# Overlapping wells in the scattering-path operator

The on-shell form of the scattering-path operator assumes that the potentials do not overlap. I drop that assumption, derive the first correction and evaluate it for an electron scattered by a two-centre muffin-tin model of N₂.

## Where non-overlap enters

I take a spinless, nonrelativistic electron of mass $m$ and real potentials $v_i$ at fixed centres $\mathbf R_i$. All energies are multiplied by $2m/\hbar^2$, so the electron's energy is $k^2$ and the outgoing free propagator is

$$G_0(\mathbf x,\mathbf x')=-\frac{e^{ik|\mathbf x-\mathbf x'|}}{4\pi|\mathbf x-\mathbf x'|}.$$

I assume that the inverses below exist. For $V=\sum_i v_i$, the solution of $T=V+VG_0T$ is the sum of the pieces $Q_i=v_i(1+G_0T)$. Moving $v_iG_0Q_i$ to the left and defining $t_i=(1-v_iG_0)^{-1}v_i$ gives $Q_i=t_i+t_iG_0\sum_{n\ne i}Q_n$. With $Q_i=\sum_j\tau_{ij}$ this is solved by

$$T=\sum_{ij}\tau_{ij},\qquad \tau_{ij}=t_i\delta_{ij}+t_iG_0\sum_{n\ne i}\tau_{nj}.\tag{1}$$

Iterating (1) gives Watson's series. No geometry has been used so far.

Geometry enters through the two-centre addition theorem. With real spherical harmonics $Y_L$, $L=(l,m_l)$, and for $r+r'<|\mathbf R_i-\mathbf R_j|$,

$$G_0(\mathbf R_i+\mathbf r,\mathbf R_j+\mathbf r')=\sum_{LL'}j_l(kr)Y_L(\hat{\mathbf r})\,G^{ij}_{LL'}\,j_{l'}(kr')Y_{L'}(\hat{\mathbf r}').$$

For non-overlapping spherical potentials this covers every pair of interior points. Each $t_i$ in a path then stands between regular free waves of wavenumber $k$ and reduces to $t_l=-e^{i\delta_l}\sin\delta_l/k$, with $\delta_l$ the phase shift of that site. In site and angular-momentum indices, with $G^{ii}=0$,

$$\boldsymbol\tau=(\mathbf t^{-1}-\mathbf G)^{-1}.\tag{2}$$

With a finite cutoff on $l$, the path series $\sum_n(\mathbf{tG})^n\mathbf t$ converges if and only if the spectral radius of $\mathbf{tG}$ is below 1.

## The propagator between overlapping wells

My model has two identical wells a distance $R$ apart,

$$v_i=-U\,\theta(a-r_i)\,P_i,$$

where $U>0$, $r_i$ is the distance from centre $i$, $\theta$ is the step function and $P_i$ projects on the s wave about that centre. The wells add where they overlap. The overlap depth is $w=2a-R$, and I require $0<w<R$, so neither well contains the other's centre.

I write s waves as $\psi(r)Y_{00}/r$ and use brackets for integrals over $0<r<a$. The regular free wave is $\varphi(r)=\sin(kr)/k$, and the propagator within one site is

$$g(r,r')=-\varphi(r_<)\,e^{ikr_>}.$$

The propagator between sites, $K(r,r')$, is $4\pi rr'$ times the average of $G_0$ over a sphere of radius $r$ about centre 1 and a sphere of radius $r'$ about centre 2. The average over the second sphere is $g(\rho,r')/(4\pi\rho r')$, where $\rho$ is the distance from centre 2. On the first sphere $\rho$ has the weight $\rho\,d\rho/(2rR)$, so

$$K(r,r')=\frac1{2R}\int_{R-r}^{R+r}g(\rho,r')\,d\rho .$$

If $r+r'<R$, then $\rho>r'$ throughout and $g=-\varphi(r')e^{ik\rho}$. Otherwise there is a stretch with $\rho<r'$, on which $g$ exceeds that expression by $\sin[k(r'-\rho)]/k$. Integrating both parts gives

$$K=G\,\varphi(r)\varphi(r')+D(r,r'),\qquad G=-\frac{e^{ikR}}R,\tag{3}$$

$$D(r,r')=\theta(s)\,\frac{1-\cos ks}{2k^2R},\qquad s=r+r'-R.\tag{4}$$

The separable term leads to (2). The kernel $D$ is real, non-negative and confined to $r,r'>R-a$; it is the part that (2) omits.

## The first correction

Let $\hat t$ be the radial single-site operator and $t=\langle\varphi|\hat t|\varphi\rangle=-e^{i\delta}\sin\delta/k$. The two sites are equivalent, so (1) separates by parity $p=\pm1$. The combinations $\hat\tau_p=\hat\tau_{11}+p\hat\tau_{21}$ obey

$$\hat\tau_p=\hat t+p\,\hat tK\hat\tau_p.\tag{5}$$

I insert (3), move the $D$ term to the left and take the matrix element $\tau_p=\langle\varphi|\hat\tau_p|\varphi\rangle$:

$$\frac1{\tau_p}=\frac1{t_p}-pG,\qquad t_p=\langle\varphi|(1-p\,\hat tD)^{-1}\hat t|\varphi\rangle .$$

The kernel of $\hat t$ is symmetric. For $\sin\delta\ne0$ I define $f=\hat t\varphi/t$, and to first order in $D$ I get $t_p=t+p\,t^2\Gamma$. Hence

$$\boxed{\frac1{\tau_p}=\frac1t-p\,(G+\Gamma),\qquad \Gamma=\int_0^a\!\!\int_0^a f(r)\,D(r,r')\,f(r')\,dr\,dr'.}\tag{6}$$

The matrix form (2) survives with $G$ replaced by $G+\Gamma$. The new term involves the function $\hat t\varphi$ inside the well, which is a half-off-shell quantity.

To find it I use $\hat t\varphi=-Uu$, where $u$ is the scattering solution of one well. Outside the well $u=e^{i\delta}\sin(kr+\delta)/k$, and inside $u\propto\sin qr$ with $q^2=k^2+U$. Matching at $r=a$ gives

$$k\cot(ka+\delta)=q\cot qa,$$

$$f(r)=A\sin qr,\qquad A=\frac{U\sin(ka+\delta)}{\sin\delta\,\sin qa}.$$

Thus $f$ and $\Gamma$ are real. Integrating (6) along lines of constant $s$ leaves

$$\Gamma=\frac{A^2}{4k^2R}\int_0^w(1-\cos ks)\left[\frac{\sin q(w-s)}{q}-(w-s)\cos q(R+s)\right]ds.\tag{7}$$

For small $w$ I put $x=a-r$ and $y=a-r'$, so that $s=w-x-y$. Then $D\simeq s^2/(4R)$ and $f\simeq f(a)(1-xq\cot qa)$. Over the triangle $x,y>0$, $x+y<w$, the integral of $s^2$ is $w^4/12$ and that of $(x+y)s^2$ is $w^5/30$. Therefore

$$\Gamma=\Gamma_0\left[1-\tfrac25\,wq\cot qa+O(w^2)\right],\qquad \Gamma_0=\frac{U^2\sin^2(ka+\delta)}{\sin^2\delta}\,\frac{w^4}{48R}.\tag{8}$$

The correction starts at the fourth power of the overlap depth. The function $Df$ is $O(w^3)$ on an interval of length $w$, and $\hat t$ is $-U$ plus a bounded kernel. The term with two factors of $D$ is therefore $O(w^7)$, which is the order of the remainder in (6).

## Eigenphases and cross section

The reduced s component of a plane wave at site $j$ is $\sqrt{4\pi}\,e^{i\mathbf k\cdot\mathbf R_j}\varphi$. The scattering amplitude is then

$$F=-\frac{\langle\mathbf k'|T|\mathbf k\rangle}{4\pi}=-\sum_{ij}e^{-i\mathbf k'\cdot\mathbf R_i}\,\tau_{ij}\,e^{i\mathbf k\cdot\mathbf R_j},$$

with $\tau_{ij}$ taken between the waves $\varphi$. Averaging the optical theorem over molecular orientations gives the total cross section

$$\bar\sigma=-\frac{4\pi}k\sum_pN_p\,\mathrm{Im}\,\tau_p,\qquad N_p=1+p\,\frac{\sin kR}{kR}.$$

Because $\Gamma$ is real, $\mathrm{Im}(1/\tau_p)=kN_p$ with or without it. I can thus define eigenphases $0<\eta_p<\pi$ by $1/\tau_p=kN_p(i-\cot\eta_p)$, which yields

$$\cot\eta_p=\frac{k\cot\delta-p\cos(kR)/R+p\,\Gamma}{kN_p},\qquad \bar\sigma=\frac{4\pi}{k^2}\sum_p\sin^2\eta_p .$$

To first order in $\Gamma$, with $\eta_p$ evaluated at $\Gamma=0$,

$$\Delta\eta_p=-\frac{p\,\Gamma\sin^2\eta_p}{kN_p},\qquad \Delta\bar\sigma=\frac{4\pi}{k^2}\sum_p\sin2\eta_p\,\Delta\eta_p.\tag{9}$$

If $f$ keeps one sign across the overlap, $\Gamma$ is positive, so the correction lowers $\eta_+$ and raises $\eta_-$.

## Size in the N₂ model

I assume a separation of 1.1 Å, a well depth $\hbar^2U/2m$ of 30 eV and the three overlaps in the table. The results belong to this model. The electron energy is 5 eV, so $kR$ = 1.26.

Each row compares (6) with the on-shell formula (2) for the same wells. Since $|G|=1/R$, the product $R\Gamma$ measures the correction against the free propagator between the sites. Phases are in radians, and $\bar\sigma$ is the value at $\Gamma=0$.

| $w/R$ | $\delta$ | $R\Gamma$, from (7) | $R\Gamma_0$, from (8) | $\Delta\eta_+$ | $\Delta\eta_-$ | $\bar\sigma$ (Å²) | $\Delta\bar\sigma/\bar\sigma$ (%) |
|---|---|---|---|---|---|---|---|
| 0.1 | 1.50 | 1.30 × 10⁻⁴ | 1.26 × 10⁻⁴ | −5.81 × 10⁻⁵ | 1.57 × 10⁻⁴ | 13.1 | 0.0119 |
| 0.2 | 1.70 | 0.00136 | 0.00124 | −5.88 × 10⁻⁴ | 0.00359 | 17.0 | 0.171 |
| 0.4 | 1.88 | 0.0101 | 0.00722 | −0.00413 | 0.0295 | 17.3 | −0.835 |

In all three rows $\cot qa$ is negative and $\Gamma$ exceeds $\Gamma_0$, in the direction of the linear term in (8). The odd eigenphase moves more than the even one, because (9) divides by $N_p$ and $N_+/N_-$ = 7.18. The odd channel also sets the sign of $\Delta\bar\sigma$. That sign reverses in the last row, where $\eta_-$ = 1.89 has passed $\pi/2$.

The plot below follows $\Delta\bar\sigma/\bar\sigma$ from (9) and its two parity terms as the overlap grows, at a fixed separation of 1.1 Å, well depth of 30 eV and electron energy of 5 eV. The odd term rises to a maximum, crosses zero where $\eta_-=\pi/2$ and then falls steeply. The even term is small and positive there, so the total changes sign at a slightly larger overlap.

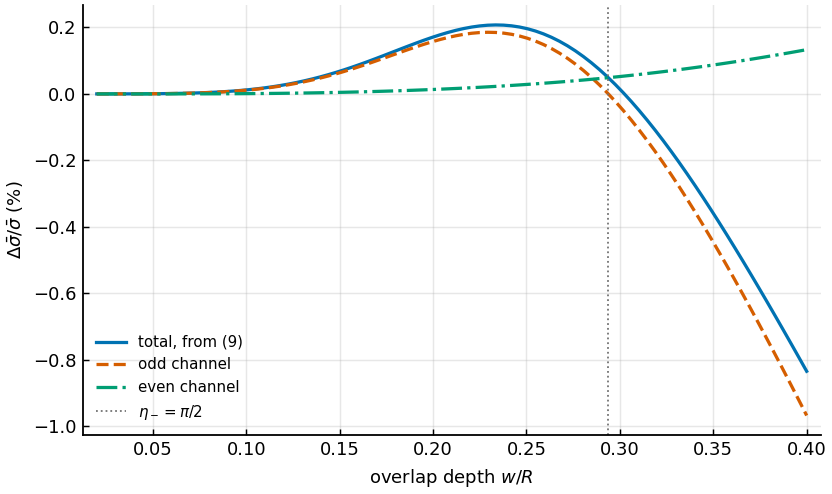

To check the first-order result at the largest overlap, I solve (5) without expanding in $D$, using the midpoint rule with 35 radial points. Including $D$ changes the cross section by −0.88 %, against −0.83 % from (9).

The path series of the corrected two-site matrix has the spectral radius $|t(G+\Gamma)|$, which reduces to $|\sin\delta|/(kR)$ at $\Gamma=0$. At the largest overlap the correction takes it from 0.755 to 0.753, so the series converges in both cases. At this energy, and for all three overlaps, the first-order correction to the on-shell cross section is below 1 %.